\section*{Transition radiation from a gold target: what changes what?}

\textbf{Lecturer:} A 200 keV electron enters gold at normal incidence, and we count photons between 900 and 1200 nm. Predict the effect of three separate changes: raising the beam energy to 300 keV, doubling both wavelength limits, and halving the collection angle from 30 to 15 degrees.

\textbf{Student:} From what formula?

\textbf{Lecturer:} Model the gold as a perfect conductor filling $z<0$, with vacuum above. The electron arrives from far away at constant speed $v=\beta c$. Let $\theta$ be the emission angle from the outward normal, $0\le\theta\le\pi/2$, and take $\omega>0$. For $t<0$ the vacuum field is that of the electron, charge $-e$ and velocity $-v\hat z$, plus its image, charge $+e$ and velocity $+v\hat z$. At $t=0$ they meet and cancel.

\textbf{Student:} Opposite charges, so their radiation cancels too.

\textbf{Lecturer:} Their velocities are also opposite, so their currents add. The radiated energy $W$ of point charges $q_j$ obeys
\begin{equation}
\frac{dW}{d\omega\,d\Omega}=\frac{\alpha\hbar\omega^2}{4\pi^2}\left|\sum_j\frac{q_j}{e}\int \mathbf n\times(\mathbf n\times\boldsymbol\beta_j)\,e^{i\omega(t-\mathbf n\cdot\mathbf r_j/c)}\,dt\right|^2 .
\end{equation}
With a convergence factor $e^{\eta t}$, $\eta\to0^+$, the two time integrals up to $t=0$ give $1/[i\omega(1\pm\beta\cos\theta)]$. The vector factor has magnitude $\beta\sin\theta$ and lies in the plane of $\mathbf n$ and $\hat z$, so the light is p-polarised. Adding the terms, squaring and dividing by $\hbar\omega$ gives the photon number
\begin{equation}
\frac{dN}{d\omega\,d\Omega}=\frac{\alpha}{\pi^2\omega}\,\frac{\beta^2\sin^2\theta}{(1-\beta^2\cos^2\theta)^2}.
\label{gf}
\end{equation}
Integrating over the vacuum hemisphere,
\begin{equation}
\frac{dN}{d\omega}=\frac{\alpha}{\pi\omega}F(\beta),\qquad
F(\beta)=\frac{1+\beta^2}{\beta}\,\mathrm{artanh}\,\beta-1 .
\label{total}
\end{equation}
For $\beta\to0$, $F\to4\beta^2/3$, hence $dW/d\omega\to4\alpha\hbar\beta^2/(3\pi)$. In Gaussian units this is $4e^2v^2/(3\pi c^3)$.

\subsection*{Change 1: beam energy}

\textbf{Student:} Half as much energy again, so half as much light again.

\textbf{Lecturer:} Kinetic energy does not appear in \eqref{gf}; speed does. Take the ratio of the new to the old density at fixed angle:
\begin{equation}
g(\theta)=\frac{\beta_2^2}{\beta_1^2}\left(\frac{1-\beta_1^2\cos^2\theta}{1-\beta_2^2\cos^2\theta}\right)^2 .
\end{equation}
Since $\beta_2>\beta_1$, this gain falls steadily from the normal to grazing, where it is $\beta_2^2/\beta_1^2$. The hemisphere must therefore gain more than $\beta_2^2/\beta_1^2$.

\textbf{Student:} Numbers, then. The speed goes from $\beta_1=$ 0.695 to $\beta_2=$ 0.777, so the lower bound is a factor 1.25. Equation \eqref{total} gives 1.37. More light, but less than half as much again.

\textbf{Lecturer:} And where is the lobe?

\textbf{Student:} At $1/\gamma$, with $\gamma=(1-\beta^2)^{-1/2}$.

\textbf{Lecturer:} Check it. With $s=\sin^2\theta$, the angular factor is $s/(\gamma^{-2}+\beta^2s)^2$, whose derivative vanishes at
\begin{equation}
\sin\theta_{\max}=\frac{1}{\beta\gamma}\qquad(\beta\gamma\ge1).
\end{equation}
For $\beta\gamma<1$ the density rises all the way to grazing. The crossover $\beta\gamma=1$ means $\gamma=\sqrt2$, a kinetic energy of 212 keV.

\textbf{Student:} So the original beam is below it, with its maximum along the surface. At 300 keV the maximum has moved to 54.2 degrees, while $1/\gamma$ would say 36.1 degrees.

\textbf{Lecturer:} The rule $\theta_{\max}\to1/\gamma$ follows for $\gamma\to\infty$.

The 300 keV curve passes through a shallow maximum before grazing, while the 200 keV curve rises all the way to the surface. Both show the photon number per unit solid angle, for the fixed band from 900 to 1200 nm, against the emission angle.

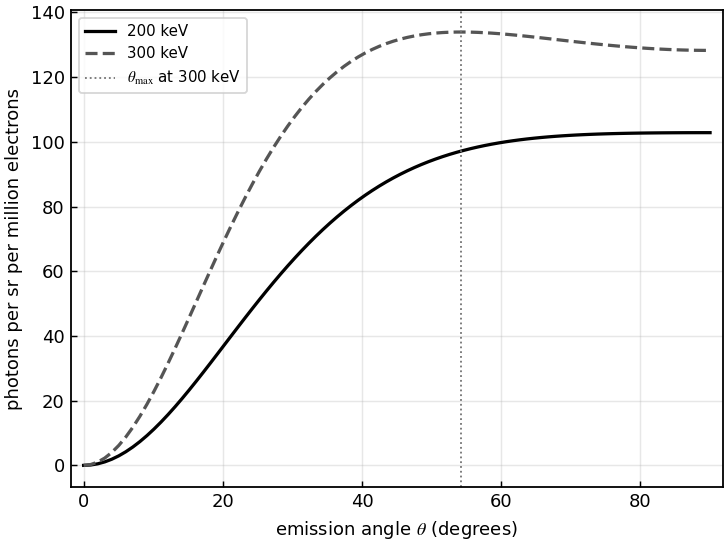

\subsection*{Change 2: wavelength band}

\textbf{Student:} Back to 200 keV. Doubling the wavelengths halves $\omega$, and $dN/d\omega$ goes as $1/\omega$. Twice the photons!

\textbf{Lecturer:} What happens to the bandwidth in $\omega$?

\textbf{Student:} It halves. So the count stays put?
\begin{equation}
N=\frac{\alpha}{\pi}F(\beta)\ln\frac{\lambda_b}{\lambda_a},\qquad
W=\frac{\alpha\hbar}{\pi}F(\beta)\,2\pi c\left(\frac1{\lambda_a}-\frac1{\lambda_b}\right).
\end{equation}
Here $\lambda_a<\lambda_b$ are the band limits. I get 555 photons per million electrons in either band, while the radiated energy falls from 665 to 332 eV per million electrons.

\subsection*{Change 3: collection angle}

\textbf{Student:} A cone about the normal with half the half-angle has about a quarter of the solid angle. A quarter of the photons.

\textbf{Lecturer:} The density vanishes on the axis. The count in a cone of half-angle $\Theta$ is
\begin{equation}
N(\Theta)=\frac{2\alpha}{\pi}\ln\frac{\lambda_b}{\lambda_a}\int_0^\Theta\frac{\beta^2\sin^3\theta}{(1-\beta^2\cos^2\theta)^2}\,d\theta .
\end{equation}
Near the axis the integrand goes as $\theta^3$, so $N\propto\Theta^4$ and halving would cost a factor 16. At finite angle, $\sin2\theta<2\sin\theta$ and the denominator grows with $\theta$; both make the loss smaller than that.

\textbf{Student:} The integral gives a loss by a factor 12.2, from 31.2 to 2.56 photons per million electrons. Could I win it back with the 300 keV beam?

\textbf{Lecturer:} Predict first.

\textbf{Student:} The gain $g$ is largest near the normal, so the narrow cone should gain more than the hemisphere. It gains a factor 2.01, against 1.37. That recovers part of the loss, not all of it.